**Franck-Condon shifts and the crossing barrier of a defect with linear and quadratic coupling**

A point defect in a gate oxide can hold an electron in a lower or an upper bound state. When the electron changes state, the forces on the surrounding atoms change, and the atoms relax. This tutorial derives three energies from that relaxation: the absorption energy, the emission energy, and the barrier that separates the upper state from a return without light. The defect is a model with two bound states, and its upper state is softer than its lower one.

**1. Premises and conventions**

1. One configuration coordinate Q, a length, describes the displacement of the atoms around the defect. Q = 0 is the relaxed geometry of the lower state.
2. The atoms are treated classically, so zero-point energies are left out.
3. The total energy of the defect in the lower state is harmonic:

Ug(Q) = ½ Kg Q², with Kg > 0.

4. The energy needed to lift the electron at fixed Q is expanded to second order in Q:

D(Q) = E₀ − F Q + ½ G Q².

Here F is the linear coupling and G is the quadratic coupling. The direction of Q is chosen so that F > 0.

5. Optical transitions are vertical: Q does not change during the transition. The absorption energy is taken at the minimum of the lower curve, and the emission energy at the minimum of the upper curve.
6. The two curves do not mix, so they may cross.

**2. From couplings to two parabolas**

The energy in the upper state is the sum of Ug and D:

Ue(Q) = E₀ − F Q + ½ (Kg + G) Q².

Define Ke = Kg + G and require Ke > 0, so that the upper state has a minimum. Completing the square gives

Ue(Q) = E₀ − F²/(2Ke) + ½ Ke (Q − F/Ke)².

This is a parabola with force constant Ke. Its minimum lies at

ΔQ = F/Ke,

and the energy at that minimum is

ΔE = E₀ − F²/(2Ke).

The upper curve therefore reads

Ue(Q) = ΔE + ½ Ke (Q − ΔQ)².

Linear coupling displaces the minimum. Quadratic coupling changes the force constant, and G < 0 means a softened upper state, Ke < Kg. The energy ΔE is the difference between the two minima, and ΔE > 0 is assumed from here on.

**3. Absorption and emission**

Absorption starts at Q = 0, where Ug = 0. The vertical energy is

Eabs = Ue(0) − Ug(0) = ΔE + ½ Ke ΔQ².

Emission starts at Q = ΔQ, where Ue = ΔE. The vertical energy is

Eem = Ue(ΔQ) − Ug(ΔQ) = ΔE − ½ Kg ΔQ².

The two shifts are relaxation energies, and they get their own symbols:

Re = ½ Ke ΔQ², released on the upper curve after absorption,

Rg = ½ Kg ΔQ², released on the lower curve after emission.

Each shift contains the force constant of the state in which the transition ends, because the atoms relax on that state's curve. With these symbols

Eabs = ΔE + Re and Eem = ΔE − Rg.

The difference between absorption and emission energy is Eabs − Eem = Re + Rg. The ratio of the force constants follows from the three energies:

Ke/Kg = Re/Rg = (Eabs − ΔE)/(ΔE − Eem).

If Eem is negative, the upper minimum lies below the lower curve at the same Q, and no photon can be emitted there. The algebra below holds for either sign of Eem.

**4. The crossing condition**

At a crossing the two states have equal energy at the same Q, so a change of state there needs no photon. To find the crossings, measure the coordinate from the upper minimum in units of ΔQ:

y = (Q − ΔQ)/ΔQ, so Q = ΔQ (1 + y).

The two curves become

Ug = Rg (1 + y)² and Ue = ΔE + Re y².

Setting them equal and collecting powers of y gives

(Rg − Re) y² + 2 Rg y − (ΔE − Rg) = 0.

The last bracket is Eem, so

(Rg − Re) y² + 2 Rg y − Eem = 0.

One quarter of the discriminant of this quadratic is

W² = Rg² + (Rg − Re) Eem.

Inserting Eem = ΔE − Rg and multiplying out gives

W² = Rg² + Rg ΔE − Rg² − Re ΔE + Re Rg = Rg Re + (Rg − Re) ΔE.

The product of the two optical energies contains the same terms:

Eabs Eem = (ΔE + Re)(ΔE − Rg) = ΔE² − (Rg − Re) ΔE − Rg Re = ΔE² − W².

Hence

W² = ΔE² − Eabs Eem.

For unequal force constants, real crossings exist if W² ≥ 0, and none exists if W² < 0. For equal force constants the equation is linear and has one solution, and W² = Rg² is positive, so the same criterion holds.

To return to force constants, insert the definitions of Rg and Re:

W² = (ΔQ²/4) [Kg Ke ΔQ² + 2 ΔE (Kg − Ke)].

No crossing exists if the bracket is negative, that is, if

Ke Kg ΔQ² < 2 ΔE (Ke − Kg).

The left side is positive. With ΔE > 0 the inequality therefore requires Ke > Kg, a stiffened upper state. A softened upper state has Ke < Kg, so its curve does cross the lower one.

The vertical gap D(Q) shows the reason. For G < 0 the gap is a parabola that opens downward and starts from the positive value E₀ at Q = 0, so it must reach zero on both sides. For G > 0 the gap opens upward and has the minimum value E₀ − F²/(2G). If that value is positive, the upper curve stays above the lower one at every Q.

The limit can also be written as a bound on Ke. Using W² = Rg ΔE − Re Eem, and taking Eem > 0, the crossing is lost when

Ke > Kg ΔE/Eem,

with Kg, ΔQ and ΔE held fixed. For Eem ≤ 0 this form of W² is positive, and a crossing exists for every Ke > 0.

**5. Which crossing sets the barrier**

Take W ≥ 0 as the positive root. For Rg ≠ Re the two solutions are

y₁ = (W − Rg)/(Rg − Re) and y₂ = −(W + Rg)/(Rg − Re).

Since W and Rg are not negative, |W − Rg| ≤ W + Rg, and so |y₁| ≤ |y₂|. The energy on the upper curve is ΔE + Re y², which grows with |y|. The solution y₁ is therefore the lower crossing, and it sets the barrier.

The formula for y₁ has a small denominator when the force constants are close. Multiply its numerator and denominator by W + Rg, and use

(W − Rg)(W + Rg) = W² − Rg² = (Rg − Re) Eem.

The factor Rg − Re cancels, leaving

y₁ = Eem/(Rg + W).

This form also covers equal force constants. There the quadratic reduces to 2 Rg y = Eem, and W = Rg gives the same solution.

The sign of y₁ is the sign of Eem. For Eem > 0 the crossing lies beyond the upper minimum, at Q > ΔQ. For Eem < 0 it lies between the two minima, because Eem = ΔE − Rg > −Rg ensures y₁ > −1.

**6. The barrier**

The barrier is the height of the lower crossing above the upper minimum:

Eb = Re y₁² = Re Eem²/(Rg + W)².

Written with the optical energies and the difference of the minima, this becomes

Eb = (Eabs − ΔE) · Eem² / [ΔE − Eem + √(ΔE² − Eabs Eem)]².

A classical coordinate at rest in the upper minimum must gain at least Eb to reach a crossing. Seen from the lower minimum, the same crossing lies at the height ΔE + Eb.

For equal force constants, write Rg = Re = E_R. Then W = E_R and Eem = ΔE − E_R, and the barrier reduces to

Eb = E_R (ΔE − E_R)²/(2E_R)² = (ΔE − E_R)²/(4E_R).

The barrier vanishes when Eem = 0, because the lower curve then passes through the upper minimum.

**7. What softening does to the barrier**

*Small softening.* Let η = (Kg − Ke)/Kg, and hold Kg, ΔQ and ΔE fixed. Then Rg and Eem are fixed as well, Re = Rg (1 − η), and

W² = Rg² + η Rg Eem.

To first order in η,

W ≈ Rg + ½ η Eem.

The crossing position follows as

y₁ ≈ [Eem/(2Rg)] · [1 − η Eem/(4Rg)].

Squaring y₁, multiplying by Re and keeping terms up to first order gives

Eb ≈ [Eem²/(4Rg)] · [1 − η (1 + Eem/(2Rg))].

The "1" in the inner bracket comes from the weaker spring. The term Eem/(2Rg) comes from the shift of the crossing. For Eem > 0 that shift is toward the upper minimum, and both terms lower the barrier.

*A barrier estimated from two optical energies.* Suppose Eabs and Eem are known, but ΔE is not. If equal force constants are assumed, the shifts are equal, and

E_R = (Eabs − Eem)/2.

The minima are then separated by (Eabs + Eem)/2, and the equal-curvature barrier is

Eeq = Eem²/(4E_R) = Eem²/[2 (Eabs − Eem)].

For a softened upper state with Eem > 0, this estimate is too high. The proof takes three steps:

1. The sum Re + Rg equals 2E_R and Re < Rg, so Re < E_R < Rg.
2. W² − Rg² = (Rg − Re) Eem is positive, so W > Rg. Therefore Eb < Re Eem²/(4Rg²).
3. Replacing Re by the larger E_R, and Rg in the denominator by the smaller E_R, raises the right side to Eem²/(4E_R) = Eeq.

Hence Eb < Eeq. The two optical energies alone do not fix the barrier; the difference of the minima is also needed.

**8. Numerical illustration: a model defect in a gate oxide**

The model defect has these assumed parameters:

- force constant of the lower state: Kg = 9 eV/Å²
- force constant of the softened upper state: Ke = 6 eV/Å²
- offset of the minima: ΔQ = 0.5 Å
- difference of the minima: ΔE = 2.2 eV

*Couplings.* The linear coupling is F = Ke ΔQ = 3.00 eV/Å. The quadratic coupling is G = Ke − Kg = −3.00 eV/Å², and its negative sign expresses the softening.

*Shifts.* The relaxation energies are

Re = ½ Ke ΔQ² = 0.750 eV,

Rg = ½ Kg ΔQ² = 1.12 eV.

*Optical energies.* Absorption and emission lie at

Eabs = ΔE + Re = 2.95 eV,

Eem = ΔE − Rg = 1.07 eV.

*Crossing.* The root of the discriminant term is

W = √(ΔE² − Eabs Eem) = 1.29 eV.

It is real, as it must be for a softened upper state. The lower crossing has

y₁ = Eem/(Rg + W) = 0.445,

which places it at Q = ΔQ (1 + y₁) = 0.722 Å, beyond the upper minimum.

*Barrier.* The height above the upper minimum is

Eb = Re y₁² = 0.148 eV.

Above the lower minimum, the crossing lies at ΔE + Eb = 2.35 eV. Evaluating the lower curve at the same place gives ½ Kg Q² = 2.35 eV, in agreement.

Setting Ug(Q) = Ue(Q) gives the lower crossing, marked here on the two energy curves for Kg = 9 eV/Å², Ke = 6 eV/Å², ΔQ = 0.5 Å and ΔE = 2.2 eV. The vertical distance between the curves is Eabs at Q = 0 and Eem at Q = ΔQ. From its minimum the upper curve rises only by the small height Eb before it meets the lower one.

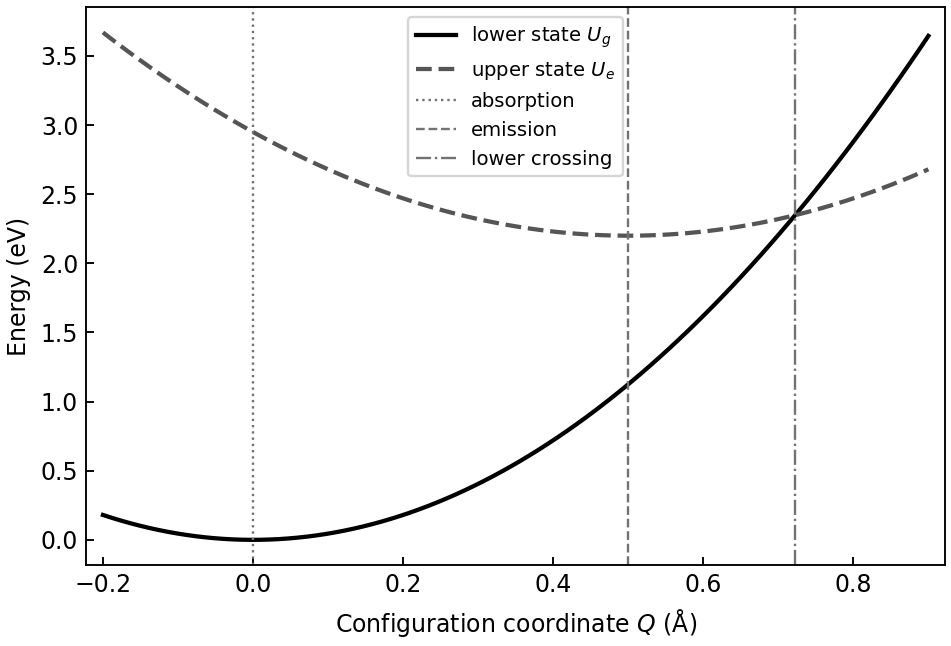

The other crossing of the two parabolas lies at Q = −2.72 Å, at a height of 31.2 eV above the upper minimum. It is the higher of the two and does not set the barrier.

*Comparison with equal curvature.* From the same absorption and emission energies, the equal-curvature formula gives Eeq = 0.308 eV. The first-order softening formula, with η = 0.333, gives 0.130 eV.

The difference between Eb and Eeq enters an exponent. Assume classical thermal equilibrium within the upper parabola at 300 K. The probability density of Q at the crossing, relative to that at the upper minimum, is then exp[−Eb/(kB T)], where kB is the Boltzmann constant. This relative density is larger for the softened model than for the equal-curvature model by the factor

exp[(Eeq − Eb)/(kB T)] = 483.

*Loss of the crossing.* With Kg, ΔQ and ΔE unchanged, the crossing would disappear for an upper-state force constant above

Kg ΔE/Eem = 18.4 eV/Å².

The softened model defect lies below this bound. Its upper state therefore has a path back to the lower state without light, over a barrier of 0.148 eV.